\section*{Glancing-angle cutoff from the averaged surface potential}

An ion that approaches a crystal surface at a small angle meets the repulsion of many surface atoms in succession. Replacing these atoms by a uniform sheet gives a potential barrier, and the barrier height fixes the largest angle at which the ion is turned back above the top atomic plane. The six problems below derive this cutoff, find a requirement for the averaging, and apply both to Ar$^+$ at 1000 eV on Cu(111).

\subsection*{Conventions and premises}

\begin{itemize}
\item The top atomic plane is $z=0$, through the atomic centres. Vacuum lies at $z>0$.
\item The glancing angle $\psi$ is measured from the surface plane, so normal incidence is $\psi=\pi/2$.
\item $E$ is the kinetic energy of the ion far from the surface, $M$ its mass and $v$ its speed there.
\item $n_s$ is the number of atoms per unit area of one atomic plane.
\item Units are SI, and $e$ is the elementary charge.
\item Surface atoms are fixed, energy losses to electrons are left out, and the sole force on the ion comes from the screened pair potential
\begin{equation}
V(r)=\frac{C}{r}\,e^{-r/a},\qquad C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
\label{eq:yukawa}
\end{equation}
where $Z_1$ and $Z_2$ are the atomic numbers of ion and target atom and $a$ is the Yukawa screening length.
\end{itemize}

\subsection*{Problem 1: one atomic plane}

Average the potential of one plane of atoms over all lateral positions of the ion at fixed height $z$.

\textbf{Solution.} Let the plane be a lattice with one atom per cell of area $1/n_s$. The average is the integral of the summed potential over one cell, multiplied by $n_s$. The sum over atoms shifts the cell across the whole plane, so the integral of the sum over one cell equals the integral of a single $V$ over the plane:
\begin{equation}
U(z)=n_s\int_0^\infty V\!\left(\sqrt{\rho^2+z^2}\right)2\pi\rho\,d\rho .
\end{equation}
Put $r^2=\rho^2+z^2$, hence $\rho\,d\rho=r\,dr$. The factor $r$ cancels the $1/r$ in $V$:
\begin{equation}
U(z)=2\pi n_sC\int_{|z|}^{\infty}e^{-r/a}\,dr=2\pi n_sCa\,e^{-|z|/a}.
\end{equation}
Inserting $C$ gives
\begin{equation}
U(z)=U_0\,e^{-|z|/a},\qquad U_0=\frac{Z_1Z_2e^2n_sa}{2\varepsilon_0}.
\label{eq:U}
\end{equation}
The pair potential diverges at $r=0$, but its planar average is finite at $z=0$.

\subsection*{Problem 2: the planes below}

The crystal continues downwards with identical planes at spacing $D$. By what fraction do they raise the averaged potential in the vacuum?

\textbf{Solution.} At height $z>0$ the plane number $n=0,1,2,\dots$ lies at distance $z+nD$. The contributions form a geometric series:
\begin{equation}
\sum_{n=0}^{\infty}U_0\,e^{-(z+nD)/a}=\frac{U_0\,e^{-z/a}}{1-e^{-D/a}} .
\end{equation}
The shape of the potential is unchanged. Relative to the top plane alone, the deeper planes add the fraction
\begin{equation}
\frac{1}{1-e^{-D/a}}-1=\frac{1}{e^{D/a}-1}.
\label{eq:deep}
\end{equation}
The next problems use the top plane alone, and Problem 6 evaluates this fraction.

\subsection*{Problem 3: turning point and cutoff angle}

Find the condition under which the ion turns back before reaching $z=0$, and the dependence of the cutoff angle on energy.

\textbf{Solution.} The averaged potential depends on $z$ alone, so the momentum parallel to the surface is conserved. The energy of the normal motion is then conserved separately:
\begin{equation}
\tfrac12M\dot z^2+U(z)=E_\perp,\qquad E_\perp=E\sin^2\psi .
\label{eq:normal}
\end{equation}
At the turning point $\dot z=0$, which gives
\begin{equation}
z_{\min}=a\ln\frac{U_0}{E\sin^2\psi}.
\label{eq:zmin}
\end{equation}
This height is positive if and only if
\begin{equation}
E\sin^2\psi<\frac{Z_1Z_2e^2n_sa}{2\varepsilon_0}.
\label{eq:condition}
\end{equation}
For $E>U_0$ the cutoff angle $\psi_c$ therefore obeys
\begin{equation}
\sin\psi_c=\sqrt{\frac{U_0}{E}},
\label{eq:cutoff}
\end{equation}
and ions with $\psi<\psi_c$ are turned back. For $E<U_0$ the condition holds at every angle, including normal incidence.

It is the sine of the cutoff angle that scales as $E^{-1/2}$. For the angle itself, differentiate the logarithm of Eq.~\eqref{eq:cutoff}: $\cot\psi_c\,d\psi_c=-\tfrac12\,d\ln E$. The local exponent is
\begin{equation}
\frac{d\ln\psi_c}{d\ln E}=-\frac{\tan\psi_c}{2\psi_c},
\label{eq:exponent}
\end{equation}
with $\psi_c$ in radians. It tends to $-1/2$ for $\psi_c\to0$, that is, for $E/U_0\to\infty$. In this limit $\psi_c\simeq\sqrt{U_0/E}$.

\subsection*{Problem 4: how uneven is the real sheet?}

The average hides the lateral variation of the potential. Compare the Fourier component of the plane's potential at a reciprocal lattice vector of length $G$ with the average.

\textbf{Solution.} The pair potential satisfies
\begin{equation}
\left(\nabla^2-\frac{1}{a^2}\right)V=-4\pi C\,\delta(\mathbf r).
\end{equation}
A Fourier transform in the two lateral coordinates replaces their second derivatives by $-G^2$:
\begin{equation}
\left(\frac{d^2}{dz^2}-\kappa^2\right)\tilde V=-4\pi C\,\delta(z),\qquad \kappa=\sqrt{G^2+\frac1{a^2}} .
\end{equation}
The solution that decays on both sides has a slope jump of $-4\pi C$ at $z=0$, so $\tilde V=2\pi C\,e^{-\kappa|z|}/\kappa$. Multiplying by $n_s$ gives the Fourier coefficient $U_G$ of the lattice potential, with the lateral origin at an atom. At $G=0$ it reproduces Eq.~\eqref{eq:U}. The ratio to the average is
\begin{equation}
\frac{U_G(z)}{U(z)}=\frac{e^{-(\kappa-1/a)z}}{\kappa a},\qquad z\ge0 .
\label{eq:ripple}
\end{equation}
At $z=0$ this equals $1/\sqrt{1+G^2a^2}$, which is close to 1 when $Ga\ll1$. A short screening length thus makes the sheet strongly uneven near the atoms. The averaging must then come from the motion of the ion along the surface.

\subsection*{Problem 5: the contact length}

Over what length along the surface does the ion feel the repulsion? What does this length imply for the averaging?

\textbf{Solution.} Take $E_\perp<U_0$ and write $v_\perp=v\sin\psi$. With $q=e^{z/2a}$, Eq.~\eqref{eq:normal} becomes
\begin{equation}
\dot q^2=\frac{v_\perp^2}{4a^2}\left(q^2-\frac{U_0}{E_\perp}\right).
\end{equation}
If the turning point is reached at $t=0$, the solution is
\begin{equation}
q=\sqrt{\frac{U_0}{E_\perp}}\cosh\frac{v_\perp t}{2a}.
\end{equation}
The normal force is $U(z)/a$ with $U=U_0/q^2$, hence
\begin{equation}
F(t)=\frac{E_\perp}{a}\,\mathrm{sech}^2\frac{v_\perp t}{2a}.
\end{equation}
The integral of $\mathrm{sech}^2x$ over all $x$ is 2, so the impulse is $4E_\perp/v_\perp=2Mv_\perp$. This is the momentum change that reverses the normal velocity.

Define the contact time as impulse divided by peak force. It equals $4a/v_\perp$. During this time the ion advances along the surface by
\begin{equation}
\ell=v\cos\psi\,\frac{4a}{v_\perp}=4a\cot\psi .
\label{eq:contact}
\end{equation}

As a minimum requirement for averaging, we demand that $\ell$ be at least the nearest-neighbour distance $d$:
\begin{equation}
\tan\psi\le\tan\psi_L=\frac{4a}{d}.
\label{eq:limit}
\end{equation}
This is a convention for judging the model and does not guarantee a full planar average. A path parallel to an atomic row, for example, samples a single line of the unit cell, however long it is.

At the cutoff, Eq.~\eqref{eq:cutoff} gives $\cot\psi_c=\sqrt{E/U_0-1}$. The requirement is met there if
\begin{equation}
E\ge E_m=U_0\left[1+\left(\frac{d}{4a}\right)^2\right].
\label{eq:Em}
\end{equation}
Since $\sin^2\psi_L=U_0/E_m$, Eq.~\eqref{eq:zmin} also gives the turning height at the limiting angle for $E<E_m$:
\begin{equation}
z_L=a\ln\frac{E_m}{E}.
\label{eq:zL}
\end{equation}

\subsection*{Problem 6: Ar$^+$ on Cu(111)}

Apply the results to Ar$^+$ at 1000 eV, with $Z_1=$ 18 and $Z_2=$ 29. Model the surface as an ideal fcc (111) termination with an assumed nearest-neighbour distance $d=$ 0.255 nm. The assumed screening length is $a=$ 0.01 nm.

\textbf{Solution.}

\emph{Geometry.} The (111) plane is a triangular lattice with cell area $\sqrt3\,d^2/2$, so
\begin{equation}
n_s=\frac{2}{\sqrt3\,d^2}.
\end{equation}
This gives $n_s=$ 17.8 nm$^{-2}$. An atom of the next plane forms a regular tetrahedron with three touching atoms, whose height is $D=\sqrt{2/3}\,d$. By Eq.~\eqref{eq:deep}, the deeper planes raise the potential by a fraction of 9.1 × 10⁻¹⁰, and we omit them.

\emph{Barrier.} Equation~\eqref{eq:U} gives $U_0=$ 839 eV. This is below the ion energy, so a cutoff angle exists.

\emph{Cutoff of the averaged potential.} Equation~\eqref{eq:cutoff} gives
\begin{equation}
\psi_c=\arcsin\sqrt{\frac{U_0}{E}},
\end{equation}
or 66.3 degrees from the surface. Measured from the surface normal, this is 23.7 degrees. The cutoff is far from the small-angle limit: the local exponent from Eq.~\eqref{eq:exponent} is $-$0.985, not $-1/2$.

\emph{Is the averaging justified at this angle?} The contact length at the cutoff is 0.0175 nm, shorter than $d$. The requirement of Problem 5 therefore fails. The shortest reciprocal lattice vector has length $G=4\pi/(\sqrt3\,d)$, and Eq.~\eqref{eq:ripple} gives a Fourier component of 0.962 times the average at $z=0$. The ion thus meets an uneven surface and has no path over which to average it. The cutoff angle above belongs to the averaged potential and is not a prediction for the atomically resolved surface.

\emph{Range of the requirement.} The requirement $\ell\ge d$ limits the glancing angle to $\psi_L=$ 8.91 degrees. There the normal energy is 24.0 eV, well below $U_0$, and the turning height is $z_L=$ 0.0355 nm. Since $z_{\min}$ grows as $\psi$ decreases, every ion at $0<\psi\le\psi_L$ turns back at this height or higher in the averaged potential.

\emph{Change of energy.} For the same assumed parameters, the values at the cutoff are:

\begin{center}
\begin{tabular}{rrrr}
$E$ (eV) & $\psi_c$ (degrees) & $\ell/d$ at $\psi_c$ & local exponent \\
\hline
1000 & 66.3 & 0.0688 & $-$0.985 \\
10000 & 16.8 & 0.518 & $-$0.515 \\
100000 & 5.25 & 1.71 & $-$0.501
\end{tabular}
\end{center}

The contact length at the cutoff reaches $d$ at $E_m=$ 3.49 × 10⁴ eV. For $U_0<E<E_m$, the angle $\psi_L$, above which the averaging requirement fails, is smaller than $\psi_c$. For $E>E_m$, the cutoff lies inside the range allowed by the requirement, and its angle approaches the $E^{-1/2}$ law as the energy rises.

The plot below shows the cutoff angle $\psi_c$ and its small-angle form against the ion energy, for Ar$^+$ on Cu(111) with $a=$ 0.01 nm and $d=$ 0.255 nm held fixed. The cutoff falls steeply just above $U_0$, where the small-angle form lies well below it, and the two curves merge at high energy. The cutoff curve crosses the averaging limit $\psi_L$ at $E_m$.

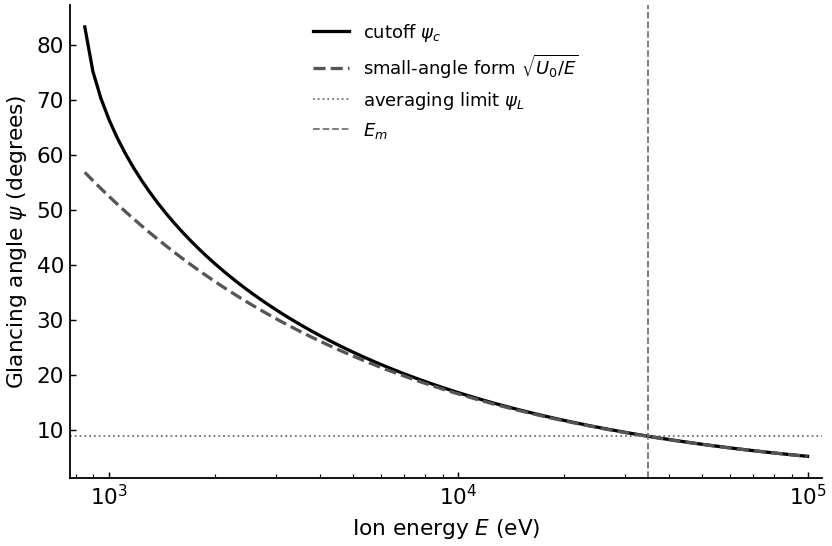

For Ar$^+$ at 1000 eV, the minimum requirement for averaging is therefore met only up to $\psi_L$, while the larger angle $\psi_c$ remains a formal property of the averaged barrier.